# The lifetime–linewidth relation

## What is assumed

**Student:** A level with lifetime $\tau$ is said to have an energy width $\hbar/\tau$. If I put $\Delta t=\tau$ into $\Delta E\,\Delta t\ge\hbar/2$, I get an inequality, and half that value. Which is right, and what is it the width of?

**Lecturer:** The factor is fixed once both quantities are defined, so we begin with definitions and two premises.

**Premise 1.** The system has a time-independent, self-adjoint Hamiltonian $H$ and is in the normalised state $|\psi\rangle$ at $t=0$.

By the spectral theorem, the results of an energy measurement in this state have a probability distribution $\mu$. The *survival amplitude* is the overlap of the evolved state with the initial one:

$$A(t)=\langle\psi|e^{-iHt/\hbar}|\psi\rangle=\int e^{-iEt/\hbar}\,d\mu(E).\tag{1}$$

The probability that a measurement at time $t$ finds the system still in $|\psi\rangle$ is $P(t)=|A(t)|^2$.

**Premise 2.** For $t\ge0$, with real $E_0$ and positive $\tau$,

$$A(t)=\exp\!\left(-\frac{iE_0t}{\hbar}-\frac{t}{2\tau}\right).\tag{2}$$

The width we want is that of the distribution $\mu$. By convention, "width" means the full width at half maximum, and an energy $E$ corresponds to the frequency $\nu=E/h$ and the angular frequency $\omega=E/\hbar$, with $h=2\pi\hbar$.

**Student:** You have slipped a factor of 2 into the exponent. Why $2\tau$?

**Lecturer:** Because the lifetime is defined through the probability. Squaring (2) gives $P(t)=e^{-t/\tau}$. The probability lost between $t$ and $t+dt$ is $e^{-t/\tau}dt/\tau$, so the mean decay time is

$$\int_0^\infty t\,e^{-t/\tau}\,\frac{dt}{\tau}=\tau .$$

The modulus of the amplitude decays at half the rate of the probability.

## From the amplitude to the energy distribution

**Student:** Equation (1) is a Fourier transform, and inverting it takes all times. You have given me half of them. Should I set $A=0$ before the state was prepared?

**Lecturer:** No. Equation (1) defines $A$ for every real $t$, whatever the history of the preparation. Since $\mu$ is real, complex conjugation of (1) gives $A(-t)=A(t)^*$. The positive times therefore fix the negative ones:

$$A(t)=\exp\!\left(-\frac{iE_0t}{\hbar}-\frac{|t|}{2\tau}\right)\quad\text{for all real }t.$$

This function is absolutely integrable. Under that condition the Fourier inversion theorem says that $\mu$ has a continuous density, $d\mu=p(E)\,dE$, given by

$$p(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}A(t)\,e^{iEt/\hbar}\,dt .$$

The integrand at $-t$ is the complex conjugate of the integrand at $t$, so the two half-lines add up to twice the real part of one of them. With the detuning $x=E-E_0$,

$$p(E)=\frac{1}{\pi\hbar}\,\mathrm{Re}\int_0^\infty e^{-t/2\tau}\,e^{ixt/\hbar}\,dt .\tag{3}$$

For any rate $\kappa>0$, the antiderivative of $e^{-(\kappa-ix/\hbar)t}$ vanishes at infinity, and the lower limit leaves

$$\int_0^\infty e^{-\kappa t}\,e^{ixt/\hbar}\,dt=\frac{1}{\kappa-ix/\hbar}=\frac{\hbar\,(\hbar\kappa+ix)}{x^2+\hbar^2\kappa^2}.\tag{4}$$

Put $\kappa=1/(2\tau)$, take the real part, and abbreviate $\hbar/\tau$ as $\Gamma$, so that $\hbar\kappa=\Gamma/2$. Then (3) becomes the Lorentzian

$$p(E)=\frac{\Gamma/2\pi}{(E-E_0)^2+\Gamma^2/4}.\tag{5}$$

**Student:** So far $\Gamma$ is an abbreviation. Show me that it is the width, and that (5) is normalised.

**Lecturer:** The maximum lies at $x=0$ and has the height $2/(\pi\Gamma)$. The density falls to half of this where the denominator has doubled, that is, where $x^2=\Gamma^2/4$. The two solutions $x=\pm\Gamma/2$ are a distance $\Gamma$ apart. In energy, angular frequency and frequency the width is therefore

$$\boxed{\;\Gamma=\frac{\hbar}{\tau},\qquad\Delta\omega=\frac1\tau,\qquad\Delta\nu=\frac{1}{2\pi\tau}\;}\tag{6}$$

For the normalisation, substitute $y=2x/\Gamma$, which turns $p\,dE$ into $dy/[\pi(1+y^2)]$. The probability of a detuning between $x_1$ and $x_2$ is

$$\frac1\pi\left[\arctan\frac{2x_2}{\Gamma}-\arctan\frac{2x_1}{\Gamma}\right].\tag{7}$$

Over the whole axis this is 1. Between the half-maximum points it is $1/2$, so half of all energy measurements give a result outside the width. Your value $\hbar/(2\tau)$ is the half width at half maximum.

## Two objections

**Student:** Then isn't (6) the uncertainty relation after all, with the equality sign and a half width for $\Delta E$?

**Lecturer:** If your $\Delta E$ is the standard deviation $\sigma$ of the energy, we can test that by computing it. Write $x^2=(x^2+\Gamma^2/4)-\Gamma^2/4$ in the numerator and use (7). The second moment about $E_0$, taken over $|x|<W$, is

$$\int_{-W}^{W}x^2\,p(E_0+x)\,dx=\frac{\Gamma W}{\pi}-\frac{\Gamma^2}{2\pi}\arctan\frac{2W}{\Gamma}.\tag{8}$$

The first term grows without bound as $W\to\infty$, while the second stays bounded. The Lorentzian has no finite standard deviation, so a lower bound on $\sigma$ puts no restriction on $\Gamma$. Equation (6) relates the decay time of $|A|^2$ to the width of $p$, the Fourier transform of $A$.

**Student:** An infinite variance makes me distrust Premise 2. What would a finite one do?

**Lecturer:** Multiply (1) by its complex conjugate. The sine part is odd under exchange of the two energies and drops out, leaving

$$P(t)=\iint\cos\frac{(E-E')t}{\hbar}\,d\mu(E)\,d\mu(E').$$

For two independent energies with variance $\sigma^2$, the mean of $(E-E')^2$ is $2\sigma^2$. Since $0\le1-\cos z\le z^2/2$, dominated convergence lets us take the limit under the integral:

$$\lim_{t\to0}\frac{1-P(t)}{t^2}=\frac{\sigma^2}{\hbar^2}.$$

A state of finite variance thus starts to decay quadratically in time. Premise 2 gives $1-P=t/\tau$ to first order, and that linear start requires an infinite variance, in agreement with (8).

**Student:** My second objection is worse. Your density is positive at every energy, however negative. What if the Hamiltonian has a ground state?

**Lecturer:** Then (2) cannot hold at all times, because we have just derived (5) from it. We can bound the change that a lowest energy requires. Put that energy at zero and let $E_0>0$. By (7), the Lorentzian has at negative energies the weight

$$w=\frac12-\frac1\pi\arctan\frac{2E_0}{\Gamma}=\frac1\pi\arctan\frac{\Gamma}{2E_0}.\tag{9}$$

Split $p$ into its parts at positive and negative energy, normalise each, and call the amplitudes that they give through (1) $A_+$ and $A_-$. Then $A=(1-w)A_++wA_-$, so $A-A_+=w\,(A_--A_+)$. Each of $A_\pm$ is an average of phase factors and has modulus at most 1. Hence, at every time,

$$|A(t)-A_+(t)|\le2w .\tag{10}$$

So there is a distribution with no negative energies whose amplitude stays within $2w$ of the exponential. This bound is smaller than $|A(t)|=e^{-t/2\tau}$ for times up to

$$t_*=2\tau\ln\frac{1}{2w}.\tag{11}$$

## The emitted line

**Student:** You still postulated the exponential. And a spectrometer records photons, whereas (5) describes an energy measurement on the initial state. Why should these agree?

**Lecturer:** One model supplies both the exponential and the photon spectrum.

**Premise 3.** The state $|e\rangle$, with the atom in its upper level and no photon, has energy $E_0$. The states $|E\rangle$, with the atom in a stable lower level of zero energy and one photon of energy $E$, form a continuum with $\langle E|E'\rangle=\delta(E-E')$. The coupling $\langle E|H|e\rangle=g$ is a real constant for $|E-E_0|<W$ and zero outside, and there are no other couplings. In the equation of motion for the upper level we take the wide-band limit, $W\to\infty$ at fixed $g$.

With this normalisation $g^2$ is an energy. The limit extends the continuum formally to negative $E$, as (5) demands of any model that yields (2). Write the state as

$$|\psi(t)\rangle=c(t)\,e^{-iE_0t/\hbar}|e\rangle+\int b_E(t)\,e^{-iEt/\hbar}|E\rangle\,dE ,$$

with $c(0)=1$ and $b_E(0)=0$. Projecting the Schrödinger equation on $|e\rangle$ and on $|E\rangle$ gives

$$i\hbar\,\dot c=g\int b_E\,e^{-ixt/\hbar}\,dE,\qquad i\hbar\,\dot b_E=g\,c\,e^{ixt/\hbar}.$$

The second equation integrates to

$$b_E(t)=-\frac{ig}{\hbar}\int_0^t c(s)\,e^{ixs/\hbar}\,ds .\tag{12}$$

Insert this into the first and set $u=t-s$. The energy integral is $\int_{-W}^{W}e^{-ixu/\hbar}dx=2\hbar\sin(Wu/\hbar)/u$, so

$$\dot c(t)=-\frac{2g^2}{\hbar}\int_0^t\frac{\sin(Wu/\hbar)}{u}\,c(t-u)\,du .\tag{13}$$

**Student:** Now you will call the kernel a delta function, although it sits at the end of the integration range, and choose the factor that suits you.

**Lecturer:** Dirichlet's integral theorem fixes the factor. For a piecewise smooth function $f$ and $t>0$,

$$\lim_{W\to\infty}\int_0^t\frac{\sin(Wu/\hbar)}{u}\,f(u)\,du=\frac\pi2\,f(0^+).$$

In the wide-band limit (13) therefore becomes

$$\dot c=-\frac{\pi g^2}{\hbar}\,c .\tag{14}$$

Its solution is $c=e^{-t/2\tau}$, with

$$\frac1\tau=\frac{2\pi g^2}{\hbar},\qquad\Gamma=2\pi g^2 .\tag{15}$$

The survival amplitude is $A=c\,e^{-iE_0t/\hbar}$, which is (2). In this model Premise 2 is a result.

For the photon, let $t\to\infty$ in (12) and use (4):

$$b_E(\infty)=-\frac{ig}{\hbar}\,\frac{1}{1/(2\tau)-ix/\hbar}=\frac{g}{x+i\Gamma/2}.$$

The probability density of the photon energy is then

$$|b_E(\infty)|^2=\frac{g^2}{x^2+\Gamma^2/4}=p(E),$$

where the last step uses $g^2=\Gamma/2\pi$. The emitted line is the Lorentzian (5). This also checks the factor you doubted: the line has the area $2\pi g^2/\Gamma$, and (15) makes that equal to 1, as conservation of probability requires.

## Pure dephasing

**Student:** Then I can measure any Lorentzian line, divide $\hbar$ by its width, and call that the lifetime.

**Lecturer:** That inference fails if something disturbs the phase of the upper level. We add such a disturbance and compute the line again.

**Premise 4.** The atom receives instantaneous kicks at the times of a Poisson process with rate $1/T_\phi$. Each kick multiplies $c$ by $e^{-i\theta}$ and leaves the $b_E$ unchanged. The angles $\theta$ are uniform on $[0,2\pi)$ and independent of one another and of the kick times. The recorded spectrum is the average over kick histories, denoted by an overbar.

We call $T_\phi$ the pure dephasing time. The amplitude $c$ remains piecewise smooth, so (14) holds between kicks, and (12) holds as it stands. If $\phi(t)$ is the sum of the angles received up to time $t$, then

$$c(t)=e^{-t/2\tau}\,e^{-i\phi(t)} .$$

The population is $|c|^2=e^{-t/\tau}$ in every history. The population decay time, written $T_1$, is therefore $T_1=\tau$.

Now take an interval of length $u\ge0$. With the Poisson probability $e^{-u/T_\phi}$ it contains no kick, and the phase does not change. If it contains one kick or more, the phase factor averages to zero, because $\int_0^{2\pi}e^{-i\theta}d\theta=0$. Hence

$$\overline{e^{-i[\phi(s+u)-\phi(s)]}}=e^{-u/T_\phi}.\tag{16}$$

Setting $s=0$ gives the mean amplitude $\overline{c(t)}=e^{-t/T_2}$, which defines the coherence time $T_2$:

$$\frac1{T_2}=\frac1{2T_1}+\frac1{T_\phi}.\tag{17}$$

**Student:** So I put the mean amplitude into (12), and I am finished.

**Lecturer:** That would give $|\overline{b_E(\infty)}|^2=g^2/(x^2+\hbar^2/T_2^2)$, whose area is $\pi g^2T_2/\hbar=T_2/(2T_1)$. By (17) this is less than 1 when there are kicks, although the upper level empties in every history. Premise 4 tells us to average the probability, so we square first:

$$S(E)=\overline{|b_E(\infty)|^2}=\frac{g^2}{\hbar^2}\int_0^\infty\!ds\int_0^\infty\!ds'\;\overline{c(s)\,c(s')^*}\;e^{ix(s-s')/\hbar}.$$

Exchanging $s$ and $s'$ conjugates the integrand, so the integral is twice the real part of the contribution from $s\ge s'$. There we write $s=s'+u$ and use (16) and (17):

$$\overline{c(s'+u)\,c(s')^*}=e^{-(2s'+u)/2\tau}\,e^{-u/T_\phi}=e^{-s'/\tau}\,e^{-u/T_2}.$$

The double integral factorises, and the integral over $s'$ gives $\tau$. By (15), $2g^2\tau/\hbar^2=1/(\pi\hbar)$, so

$$S(E)=\frac{1}{\pi\hbar}\,\mathrm{Re}\int_0^\infty e^{-u/T_2}\,e^{ixu/\hbar}\,du .$$

This is (3) with $1/T_2$ in place of $1/(2\tau)$. Equation (4) with $\kappa=1/T_2$ yields

$$S(E)=\frac1\pi\,\frac{\hbar/T_2}{(E-E_0)^2+(\hbar/T_2)^2}.\tag{18}$$

It is a Lorentzian of unit area, with its half-maximum points at $x=\pm\hbar/T_2$. Its width is

$$\boxed{\;\Gamma_{\rm line}=\frac{2\hbar}{T_2}=\frac{\hbar}{T_1}+\frac{2\hbar}{T_\phi},\qquad\Delta\nu_{\rm line}=\frac{1}{\pi T_2}\;}\tag{19}$$

**Student:** The population decays as before, yet the line is wider. Doesn't that contradict (6)?

**Lecturer:** Equation (6) rests on a time-independent Hamiltonian and on the full amplitude (2), including its phase. The kicks are a time-dependent perturbation, so they fall outside Premise 1. Without them $1/T_\phi=0$ and $T_2=2T_1$, and (19) reduces to (6). With them $T_2<2T_1$, and your proposed estimate of the lifetime becomes

$$\tau_{\rm app}=\frac{\hbar}{\Gamma_{\rm line}}=\frac{T_2}{2}<T_1 .\tag{20}$$

Within this model the width gives a lower bound on the lifetime. A separate measurement of the population decay gives $T_1$, and (17) then determines $T_\phi$.

The range of validity is that of the premises. Equations (5) and (6) describe the energy distribution under Premises 1 and 2. They describe the emitted line under Premise 3, with its stable lower level and flat, wide continuum. Equations (17) to (20) hold under Premises 3 and 4.

## Numerical illustration

**Student:** What does this give for the sodium 3p level?

**Lecturer:** We represent the 3p level and the ground level by the two levels of Premise 3, and regard the atom as a trace emitter at rest in a process gas whose collisions supply the kicks. The model has three assumed parameters: a lifetime $\tau$ of 16.2 ns, a transition energy $E_0$ of 2 eV, and a pure dephasing time $T_\phi$ of 20 ns. The results belong to this model.

Without kicks, (6) gives a width $\Gamma$ of 4.06 × 10⁻⁸ eV, or a frequency width $\Delta\nu$ of 9.82 MHz. The ratio $\Gamma/E_0$ is 2.03 × 10⁻⁸, and the weight (9) at negative energies is 3.23 × 10⁻⁹. By (10), removing that weight changes the survival amplitude by at most 6.47 × 10⁻⁹. By (11), this bound stays below the modulus of the amplitude for 37.7 lifetimes.

With the kicks, (17), (19) and (20) give the last column:

| Quantity | Without kicks | With kicks |
|---|---|---|
| Population decay time $T_1$ (ns) | 16.2 | 16.2 |
| Coherence time $T_2$ (ns) | 32.4 | 12.4 |
| Energy width (eV) | 4.06 × 10⁻⁸ | 1.06 × 10⁻⁷ |
| Frequency width (MHz) | 9.82 | 25.7 |
| $\hbar$ divided by the energy width (ns) | 16.2 | 6.18 |

**Student:** So with the kicks I would have inferred 6.18 ns from the line, for a level that lives 16.2 ns.

**Lecturer:** Yes, too short by a factor of 2.62. Of the total width of 25.7 MHz, dephasing contributes $1/(\pi T_\phi)$, which is 15.9 MHz, and the lifetime contributes $1/(2\pi\tau)$, which is 9.8 MHz.

The peak of the line drops by the same factor of 2.62 by which the kicks widen it, because its area remains 1. The plot shows the line (5) without kicks and the line (18) with a $T_\phi$ of 20 ns, both per unit frequency, with their half-maximum points marked on the side of positive detuning. Both curves belong to a level with the same lifetime $\tau$ of 16.2 ns.

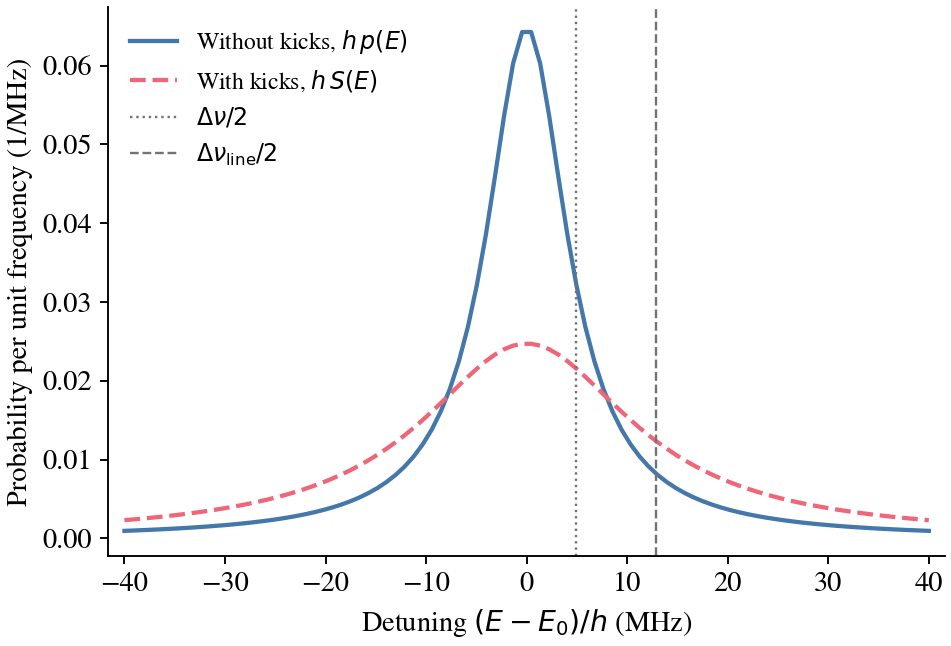

